# Neumann series and resolvent of a Volterra equation of the second kind

**Lecturer:** The equation is

$$\varphi(x)=f(x)+\lambda\int_a^x K(x,t)\,\varphi(t)\,dt,\qquad a\le x\le b, \tag{1}$$

on a finite interval, with complex $\lambda$. The premises are:

- $f$ is continuous on $[a,b]$, and we seek continuous $\varphi$.
- $|K(x,t)|\le M$ on the triangle $a\le t\le x\le b$.
- $K$ is continuous on that triangle, except possibly at the corner $x=t=a$.

**Student:** Why make an exception for one corner?

**Lecturer:** The radial problem at the end needs it. It costs one lemma: if $\varphi$ is continuous, so is $\int_a^x K(x,t)\varphi(t)\,dt$. For $x_0>a$ and $x\to x_0$, the integrand, set to zero for $t>x$, converges at every $t\ne x_0$ and stays below $M\max|\varphi|$. Dominated convergence then gives continuity at $x_0$. At $x_0=a$, the integral is at most $M(x-a)\max|\varphi|$, which tends to zero.

## The iterated kernels

**Lecturer:** Define $K_1=K$ and

$$K_{n+1}(x,t)=\int_t^x K(x,s)\,K_n(s,t)\,ds. \tag{2}$$

The same dominated-convergence argument makes each $K_n$ continuous away from the corner. I claim

$$|K_n(x,t)|\le \frac{M^n(x-t)^{n-1}}{(n-1)!}. \tag{3}$$

For $n=1$ this is the premise. If it holds for $n$, then

$$|K_{n+1}(x,t)|\le\int_t^x M\,\frac{M^n(s-t)^{n-1}}{(n-1)!}\,ds=\frac{M^{n+1}(x-t)^n}{n!},$$

which is the claim for $n+1$.

**Student:** Where exactly does the factorial come from? With fixed limits I would also integrate $n-1$ times.

**Lecturer:** With fixed limits, each integration contributes a factor $b-a$, and the estimate is $M^n(b-a)^{n-1}$. Here the variables are ordered, $t\le s_1\le\dots\le s_{n-1}\le x$, and that region has volume $(x-t)^{n-1}/(n-1)!$.

## The resolvent

**Lecturer:** Set

$$R(x,t;\lambda)=\sum_{n=1}^{\infty}\lambda^{n-1}K_n(x,t). \tag{4}$$

By (3), its terms are bounded by those of a convergent exponential series:

$$|R|\le\sum_{n=1}^\infty\frac{|\lambda|^{n-1}M^n(x-t)^{n-1}}{(n-1)!}=M\,e^{|\lambda|M(x-t)}. \tag{5}$$

Replacing $x-t$ by $b-a$ gives a bound independent of position, so the Weierstrass test makes the convergence uniform on the triangle for each $\lambda$. Hence $R$ is bounded, and continuous away from the corner.

**Student:** Could a cleverer estimate lower the exponential?

**Lecturer:** Not from $|K|\le M$ alone. Take $K=M$, a positive constant. Then (2) gives equality in (3), and

$$R=M\,e^{\lambda M(x-t)}.$$

For $\lambda>0$ this equals the bound.

**Student:** A convergent series is not yet a solution.

**Lecturer:** Right, so we first need an identity. Uniform convergence permits termwise integration:

$$\lambda\int_t^x K(x,s)R(s,t;\lambda)\,ds=\sum_{n=1}^\infty\lambda^nK_{n+1}(x,t)=R(x,t;\lambda)-K(x,t). \tag{6}$$

Now propose

$$\boxed{\;\varphi(x)=f(x)+\lambda\int_a^xR(x,t;\lambda)f(t)\,dt\;} \tag{7}$$

The lemma, applied to $R$, makes this $\varphi$ continuous. Insert it into the integral in (1). Since the integrands are bounded, Fubini's theorem lets us exchange the order over $a\le t\le s\le x$:

$$\begin{aligned}
\lambda\int_a^xK(x,s)\varphi(s)\,ds
&=\lambda\int_a^xK(x,t)f(t)\,dt+\lambda\int_a^x\left[\lambda\int_t^xK(x,s)R(s,t;\lambda)\,ds\right]f(t)\,dt\\
&=\lambda\int_a^xK(x,t)f(t)\,dt+\lambda\int_a^x\left[R(x,t;\lambda)-K(x,t)\right]f(t)\,dt\\
&=\lambda\int_a^xR(x,t;\lambda)f(t)\,dt=\varphi(x)-f(x).
\end{aligned}$$

So (7) solves (1). Inserting (4) into (7) gives the Neumann series

$$\varphi=\sum_{n=0}^\infty\varphi_n,\qquad \varphi_0=f,\qquad \varphi_{n+1}(x)=\lambda\int_a^xK(x,t)\varphi_n(t)\,dt. \tag{8}$$

Indeed, Fubini's theorem and (2) give $\varphi_n(x)=\lambda^n\int_a^xK_n(x,t)f(t)\,dt$ for $n\ge1$.

## Uniqueness and eigenvalues

**Student:** Could there be a second solution that the series misses?

**Lecturer:** Let $\delta$ be the difference of two continuous solutions. It obeys

$$\delta(x)=\lambda\int_a^xK(x,t)\delta(t)\,dt.$$

Put $D=\max|\delta|$. Suppose $|\delta(x)|\le D\,(|\lambda|M(x-a))^n/n!$, which is true for $n=0$. Inserting this on the right gives

$$|\delta(x)|\le|\lambda|M\int_a^xD\,\frac{(|\lambda|M(t-a))^n}{n!}\,dt=D\,\frac{(|\lambda|M(x-a))^{n+1}}{(n+1)!}.$$

The bound therefore holds for every $n$. It tends to zero as $n\to\infty$, so $\delta=0$.

Call $\lambda$ an eigenvalue if the homogeneous equation has a nonzero continuous solution. We have just shown that there is none, for any complex $\lambda$.

**Student:** Does the variable upper limit really matter for that?

**Lecturer:** Replace it by $b$ and take $K=1$. Then $\varphi=\lambda\int_a^b\varphi\,dt$ has constant nonzero solutions at $\lambda=1/(b-a)$. That fixed-limit equation has an eigenvalue.

## From the radial equation to a Volterra equation

**Lecturer:** Consider an electron of free mass $m$ in a model metal. It is attracted by a point charge $Ze$ with screening length $\ell$; both $Z$ and $\ell$ are assumed parameters. In SI units,

$$V(r)=-\frac{Ze^2}{4\pi\varepsilon_0 r}\,e^{-r/\ell}.$$

The energy $E>0$ is measured from the limit of $V$ at large $r$. Define

$$k=\frac{\sqrt{2mE}}{\hbar},\qquad \beta=\frac{2m}{\hbar^2}\frac{Ze^2}{4\pi\varepsilon_0}=\frac{2Z}{a_0},$$

where $a_0$ is the Bohr radius. The regular s-wave $u(r)$, normalised by its slope at the origin, obeys

$$u''+k^2u=-\beta\,\frac{e^{-r/\ell}}{r}\,u,\qquad u(0)=0,\quad u'(0)=1. \tag{9}$$

For fixed $r$, differentiation gives

$$\frac{d}{dt}\left[\frac{\sin k(r-t)}{k}u'(t)+\cos k(r-t)\,u(t)\right]=\frac{\sin k(r-t)}{k}\left[u''(t)+k^2u(t)\right],$$

because the two terms with $\cos k(r-t)\,u'(t)$ cancel. Integrate from $0$ to $r$. The bracket on the left equals $u(r)$ at the upper end and $\sin(kr)/k$ at the lower end. With (9),

$$u(r)=\frac{\sin kr}{k}-\beta\int_0^r\frac{\sin k(r-t)}{k}\,\frac{e^{-t/\ell}}{t}\,u(t)\,dt. \tag{10}$$

**Student:** That kernel contains $1/t$. What is your $M$?

**Lecturer:** For (10) there is no finite $M$. So change the unknown to $\varphi=u/r$, with $\varphi(0)=u'(0)=1$, and divide by $r$:

$$\varphi(r)=\frac{\sin kr}{kr}-\beta\int_0^r\frac{\sin k(r-t)}{kr}\,e^{-t/\ell}\,\varphi(t)\,dt. \tag{11}$$

This is (1) with $a=0$, $\lambda=-\beta$ and

$$K(r,t)=\frac{\sin k(r-t)}{kr}\,e^{-t/\ell},\qquad |K|\le1-\frac tr\le1.$$

We used $|\sin y|\le|y|$. Thus $M=1$.

**Student:** And the corner?

**Lecturer:** Approach it along $t=cr$ with $0\le c\le1$. The kernel tends to $1-c$, which depends on the path. It is discontinuous there but bounded, as our premises permit.

**Student:** Does a solution of (11) bring me back to the differential equation?

**Lecturer:** Yes. Put $q(t)=e^{-t/\ell}\varphi(t)$, which is continuous, and $u=r\varphi$. Differentiating $u$ twice gives

$$u'=\cos kr-\beta\int_0^r\cos k(r-t)\,q(t)\,dt,\qquad u''=-k^2u-\beta q(r).$$

That is (9), including both initial values. The regular solution therefore exists and is unique for every strength $\beta$.

## A sharper error bound

**Student:** How many terms do I need?

**Lecturer:** Keep the factor $1-t/r$. Since $|\varphi_0|\le1$, induction gives

$$|\varphi_n(r)|\le\frac{(\beta r)^n}{n!\,(n+1)!}, \tag{12}$$

because

$$\beta\int_0^r\left(1-\frac tr\right)\frac{(\beta t)^n}{n!(n+1)!}\,dt=\frac{(\beta r)^{n+1}}{(n+1)!\,(n+2)!}.$$

Write $g=\beta r$. After $\varphi_0+\varphi_1+\varphi_2$, the remainder is at most

$$T=\sum_{n=3}^\infty\frac{g^n}{n!(n+1)!}=\frac{I_1(2\sqrt g)}{\sqrt g}-1-\frac g2-\frac{g^2}{12}, \tag{13}$$

by the power series of the modified Bessel function $I_1$. The general estimate (3) gives the larger bound $e^g-1-g-g^2/2$.

$g=\beta r$ is varied in the plot, which compares the two bounds on the remainder after $\varphi_0+\varphi_1+\varphi_2$. The sharper bound $T$ lies below the general one throughout, and the ratio between them grows with $g$. At $g=1$ they are 0.00730 and 0.218.

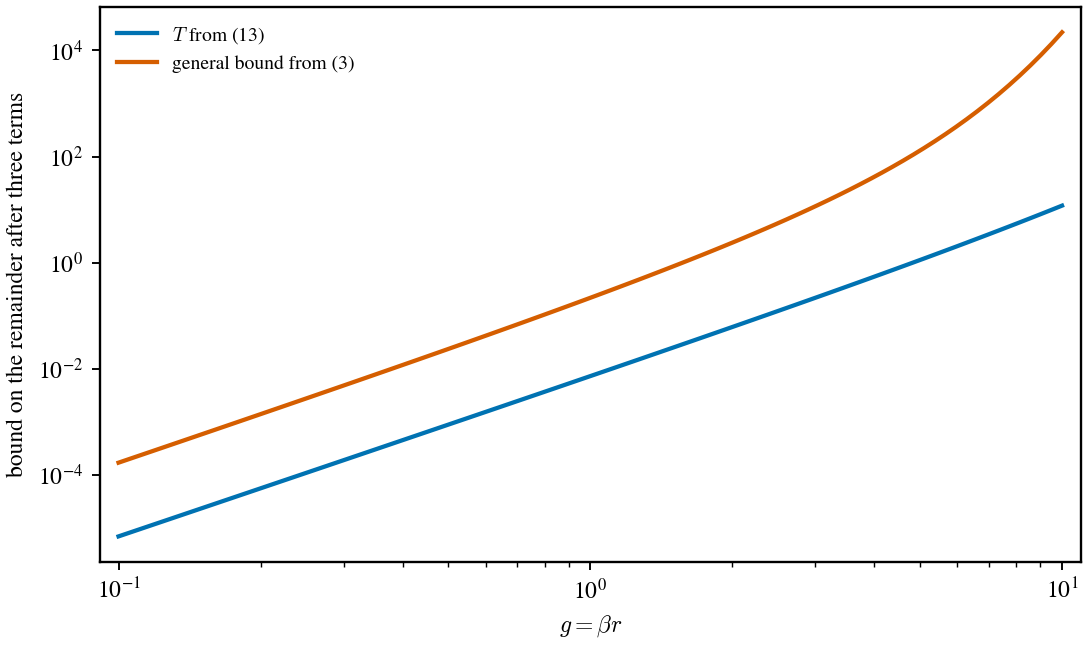

## Numerical illustration

**Lecturer:** For the model metal, assume $Z=$ 1 and $\ell=$ 0.05 nm. Take $E=$ 5 eV and evaluate at $r_0=$ 0.03 nm. Then $k=$ 11.5 nm⁻¹, $\beta=$ 37.8 nm⁻¹ and $g=\beta r_0=$ 1.13. By (5), the resolvent obeys $|R(r_0,t;-\beta)|\le e^g=$ 3.11.

The integrals in (8) give:

| Quantity at $r_0$ | Value |
|---|---|
| $\varphi_0$ | 0.98043 |
| $\varphi_1$ | −0.46244 |
| $\varphi_2$ | 0.072414 |
| $\varphi_0+\varphi_1+\varphi_2$ | 0.59041 |
| remainder bound $T$ from (13) | 0.0107 |
| remainder bound from (3) | 0.331 |

**Student:** I want a check that does not use the Neumann series.

**Lecturer:** Put $\varphi=\sum_n c_n(r/r_0)^n$ into (9), with $c_0=1$, $\kappa=kr_0$ and $\sigma=r_0/\ell$. Comparing powers gives, for $n\ge1$ and with $c_{-1}=0$,

$$n(n+1)c_n=-g\sum_{j=0}^{n-1}\frac{(-\sigma)^{n-1-j}}{(n-1-j)!}\,c_j-\kappa^2c_{n-2}.$$

The origin is a regular singular point with exponents 0 and 1 for $u$. The other coefficients are entire, so the Frobenius series for exponent 1 converges at every $r$. It satisfies the initial conditions in (9), so by uniqueness it is our solution.

At $r=r_0$, the first 12 coefficients sum to 0.585003 and the first 14 to 0.585003. The latter sum differs from the three-term Neumann result by 0.00540, which is below $T$.

For this model, the three-term result is therefore $u(r_0)=r_0\varphi(r_0)\approx$ 0.01771 nm, with a truncation error of at most $r_0T=$ 3.22 × 10⁻⁴ nm.